# Office hours: an angular etch law from one eroded corner

**Lecturer:** A metal step has a flat top and a vertical side wall. Ions arrive vertically with uniform flux, and after a time $t$ the upper corner carries a scar. We want the angular dependence of the sputter yield from that scar.

Conventions: $y$ is the distance inward from the original wall, $d(y,t)$ is the depth lost below the original top, and $p=-\partial d/\partial y\ge 0$ is the slope. A facet of slope $p$ is tilted by $\theta=\arctan p$ from the horizontal. Removal depends on the local tilt alone, redeposited atoms and reflected ions are left out, and the wall continues downward without end.

## Problem 1. From yield to vertical rate

*An ion removes $Y(\theta)$ atoms of volume $\Omega$ each. The flux through a horizontal plane is $J$. Find the vertical recession rate $H(p)$ of a facet.*

**Student:** A tilted facet catches fewer ions per area. Surely a cosine survives in $H$?

**Lecturer:** Follow it through. Per unit facet area the flux is $J\cos\theta$, so the facet recedes along its normal at
$$V=J\,\Omega\,Y(\theta)\cos\theta .$$
A normal displacement $V\,dt$ lowers the facet, measured along a vertical line, by $V\,dt/\cos\theta$. The cosines cancel:
$$H(p)=J\,\Omega\,Y(\arctan p),\qquad \frac{\partial d}{\partial t}=H\!\left(-\frac{\partial d}{\partial y}\right).$$
Hence $H(p)/H(0)=Y(\theta)/Y(0)$. Knowing $H$ means knowing the angular law.

## Problem 2. The shape of the scar

*Let $H$ be continuous and positive at $p=0$, and let it tend to zero as $p\to\infty$. Show that $d(y,t)=t\,g(y/t)$ for $y\ge0$, with*
$$g(s)=\max_{p\ge0}\,[H(p)-ps].$$

**Student:** Why a maximum? The corner could just as well pick the slowest facet.

**Lecturer:** Compare solids. The original corner fills $y\ge0$, $z\ge0$, with $z$ pointing down. For each $p\ge0$ it lies inside the half-plane $z\ge-py$. That half-plane erodes to $z\ge tH(p)-py$. Under a local removal law that preserves inclusion, the corner stays inside, so
$$d(y,t)\ge tH(p)-py\quad\text{for every }p\ge0 .$$
The loss is at least the largest of these values.

**Student:** That is a lower bound. Where does equality come from?

**Lecturer:** From Hopf's formula. We take the surface to be the viscosity solution, the limit of vanishing smoothing. For $u_t+F(u_y)=0$ with continuous $F$ and convex, Lipschitz initial data $u_0$, the formula reads
$$u(y,t)=\max_q\,[qy-u_0^*(q)-tF(q)],\qquad u_0^*(q)=\sup_y\,[qy-u_0(y)].$$
Replace the wall by a steep ramp, $u_0(y)=\max(0,-Ky)$. Then $u_0^*(q)=0$ for $-K\le q\le0$ and $u_0^*(q)=\infty$ otherwise. With $F(q)=-H(-q)$ and $q=-p$,
$$d(y,t)=\max_{0\le p\le K}[tH(p)-py].$$

**Student:** But a vertical wall has infinite slope, and yours has slope $K$.

**Lecturer:** Let $p_*$ be the smallest slope at which $H$ is largest. For $y\ge0$ and $p>p_*$,
$$tH(p)-py\le tH(p_*)-p_*y ,$$
so slopes above $p_*$ never raise the maximum. Once $K\ge p_*$, the result for $y\ge0$ no longer depends on $K$, and the limit $K\to\infty$ changes nothing there. Dividing by $t$ and setting $s=y/t$ gives the claim.

At the original wall the loss is $t\,g(0)=tH(p_*)$. Below that depth the vertical wall remains.

## Problem 3. What the inverse returns

*Assume also that $H(p)-H(0)\le s_1p$ for some finite $s_1\ge0$ and all $p\ge0$. Show that*
$$M(p)=\min_{s\ge0}\,[g(s)+ps]$$
*is the least nondecreasing concave majorant of $H$.*

**Student:** A Legendre transform undoes itself. Why isn't $M$ simply $H$?

**Lecturer:** Look at what $M$ is made of. First, the minimum exists. For $s\ge s_1$ we have $g(s)=H(0)$, so nothing beyond $s_1$ lowers $g(s)+ps$. On $[0,s_1]$ the function $g$ is continuous, because it is a maximum of lines whose slopes lie between $-p_*$ and $0$.

As a function of $p$, each $g(s)+ps$ is a straight line with slope $s\ge0$. A minimum of such lines is concave and nondecreasing. The definition of $g$ gives $g(s)+ps\ge H(p)$, so $M\ge H$.

**Student:** So it is one majorant. Why the least?

**Lecturer:** Let $C$ be any nondecreasing concave majorant of $H$. At $p_0>0$ it has a supporting line of slope $s_0\ge0$:
$$H(p)\le C(p)\le C(p_0)+s_0(p-p_0)\quad\text{for all }p\ge0.$$
Subtract $s_0p$ and maximise over $p$. This gives $g(s_0)\le C(p_0)-s_0p_0$, hence
$$M(p_0)\le g(s_0)+s_0p_0\le C(p_0).$$
At $p_0=0$, $M(0)=g(s_1)=H(0)\le C(0)$. So $M$ is the least.

**Student:** A sharper microscope might still separate $H$ from $M$.

**Lecturer:** It can't. Since $M\ge H$, the law $M$ gives a scar at least as deep as $H$ does. Since $M(p)\le g(s)+ps$, we also have $M(p)-ps\le g(s)$. Both laws therefore give the same $g(s)$ at every $s\ge0$.

## Problem 4. Reading the true law with a ruler

*Let the scar $D(y)=d(y,t)$ be differentiable at some $y>0$, with slope $p=-D'(y)$. Show that the tangent there, extended to the original wall, meets it at depth $tH(p)$.*

**Student:** You just told me I get a majorant. Now you promise $H$ itself?

**Lecturer:** At such points, yes. Let $\hat p$ be a maximiser in $g(s)=\max_p[H(p)-ps]$ at $s=y/t$. The line $H(\hat p)-\hat p s'$ lies on or below $g(s')$ for every $s'\ge 0$ and touches it at $s'=s$. As $g$ is differentiable at $s$, the two slopes agree: $g'(s)=-\hat p$. Since $D'(y)=g'(s)$, we have $\hat p=p$, and
$$H(p)=g(s)+ps=\frac{D(y)-y\,D'(y)}{t}.$$
The numerator is the depth of the tangent at $y=0$.

**Student:** And where the profile has an edge?

**Lecturer:** The slopes strictly between the two sides of the edge have no tangent point of their own. For them the scar gives the bound $H\le M$. The same holds for slopes above $p_*$, where $M=H(p_*)$.

## Problem 5. The visible window of a model law

*Take the model yield*
$$\frac{Y(\theta)}{Y(0)}=1+a\sin^2\theta-(1+a)\sin^4\theta,\qquad a>0.$$
*Find the slopes whose rate the corner reveals.*

**Lecturer:** Write $h=H/H(0)$ and $q=p^2$. Since $\sin^2\theta=q/(1+q)$,
$$h(p)=\frac{1+(a+2)q}{(1+q)^2},\qquad h'(p)=\frac{2p\,[a-(a+2)q]}{(1+q)^3}.$$
The rate peaks at
$$p_*=\sqrt{\frac{a}{a+2}},\qquad h(p_*)=1+\frac{a^2}{4(a+1)}.$$

**Student:** Then everything from $0$ to $p_*$ should show up.

**Lecturer:** Check the curvature:
$$h''(p)=\frac{2\,[a-(8a+6)q+3(a+2)q^2]}{(1+q)^4}.$$
At $p=0$ this is $2a>0$, so $h$ starts out convex and a concave majorant must bridge that part. The bridge starts at $h(0)=1$ and has the largest chord slope
$$k(p)=\frac{h(p)-1}{p}=\frac{p(a-q)}{(1+q)^2},\qquad k'(p)=\frac{q^2-3(a+1)q+a}{(1+q)^3}.$$
The smaller root of the numerator is
$$q_1=\frac{3(a+1)-\sqrt{9(a+1)^2-4a}}{2},\qquad p_1=\sqrt{q_1}.$$

**Student:** There is a second root. Could the chord be steeper beyond it?

**Lecturer:** No. From $p=0$ the chord slope rises to a positive value at $p_1$, then falls until the second root. Beyond that root it increases towards its limit zero, so it is negative there. The greatest slope is therefore $\sigma_1=k(p_1)$. At this maximum $h'(p_1)=\sigma_1>0$, so the chord is tangent to $h$ and $p_1<p_*$.

Now assume $a=$ 4. The bracket in $h''$ is −4.99 at $p_1$ and −13.3 at $p_*$. It is an upward parabola in $q$ and negative at both ends, so $h$ is concave between them. The majorant is
$$\frac{M(p)}{H(0)}=\begin{cases}1+\sigma_1p,&0\le p\le p_1,\\ h(p),&p_1\le p\le p_*,\\ h(p_*),&p\ge p_*.\end{cases}$$
Its slope is $\sigma_1$, then falls from $\sigma_1$ to zero, then stays zero, so it is concave and nondecreasing. It lies on or above $h$ by the choice of $\sigma_1$ and $p_*$. Any competitor must lie above the chord, above $h$ on the middle piece, and above the peak value beyond it, so this one is the least.

The window runs from $p_1=$ 0.521 to $p_*=$ 0.816, or from 27.5° to 39.2° of tilt.

The model law $H(p)/H(0)$ and its majorant $M(p)/H(0)$ coincide between $p_1$ and $p_*$, while at all other positive slopes the majorant lies higher. Both are plotted against the slope $p$ for $a=$ 4. Below $p_1$ the majorant follows the straight chord, and above $p_*$ it stays at the peak value while the law falls away.

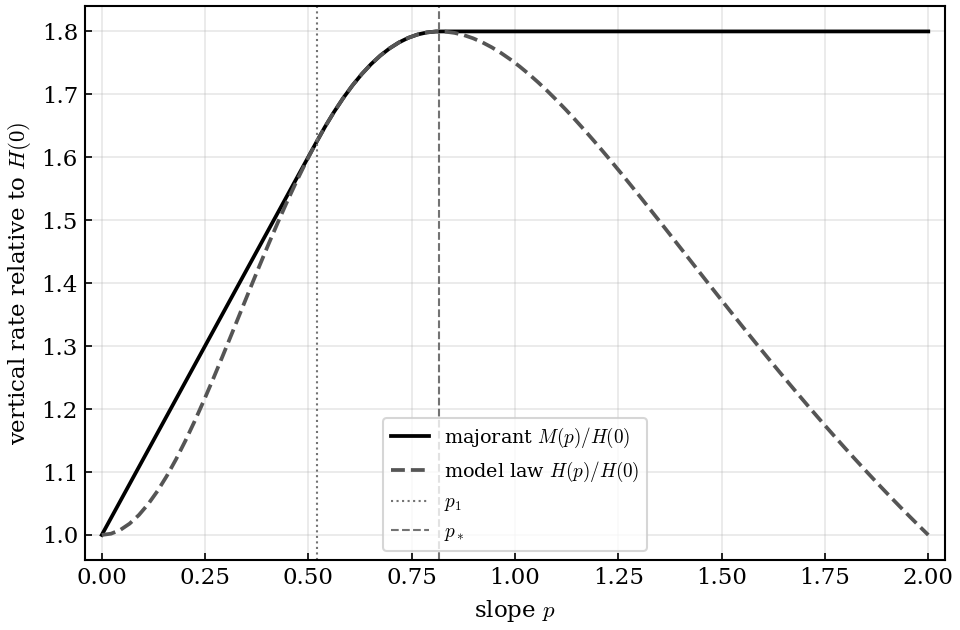

## Problem 6. A platinum step under Ar⁺ milling

*A model of a platinum step is milled by vertical Ar⁺ for 300 s. Assume a flat-surface rate $H(0)=$ 0.5 nm/s and the yield law of Problem 5 with the same $a$. Find the scar, then recover the yield ratio at tilts of 15°, 35° and 60° from it.*

**Student:** Are these platinum's own numbers?

**Lecturer:** They belong to the model step, because its rate and its yield law are assumed. The construction needs nothing else.

**The scar.** The flat top loses $tH(0)=$ 150 nm. The flat part ends at
$$y_1=\sigma_1H(0)\,t,$$
which is 180 nm from the original wall. There the slope jumps from zero to $p_1$. Towards the wall it grows to $p_*$, and the loss at the wall is $tH(p_*)=$ 270 nm. Between the edge and the wall, the point with slope $p$ sits at
$$y=tH(0)\,h'(p),\qquad D=tH(0)\,[h(p)-p\,h'(p)].$$

**The ruler.** At 35° the slope is 0.700. The scar has this slope at $y=$ 67.2 nm, where $D=$ 219 nm. The tangent meets the original wall at $D+py=$ 266 nm. Divided by $t$, this is $H=$ 0.887 nm/s. Divided by the flat-top rate, it gives $Y(\theta)/Y(0)=$ 1.77.

**Student:** And the other two angles?

**Lecturer:** One falls in the edge, the other beyond $p_*$. For them we have $M$ alone:

| Tilt | Slope $p$ | $Y(\theta)/Y(0)$ put into the model | $M(p)/H(0)$ from the scar | What the scar gives |
|---|---|---|---|---|
| 15° | 0.268 | 1.25 | 1.32 | upper bound |
| 35° | 0.700 | 1.77 | 1.77 | value |
| 60° | 1.73 | 1.19 | 1.80 | upper bound |

**Student:** So at 60° I would overstate the yield by a factor of 1.52 if I took the bound for the value.

**Lecturer:** Yes. Report the law as a value between 27.5° and 39.2°, add the value at zero tilt from the flat top, and report $M$ as an upper bound at all other tilts. By Problem 3, this scar cannot distinguish the true law from $M$.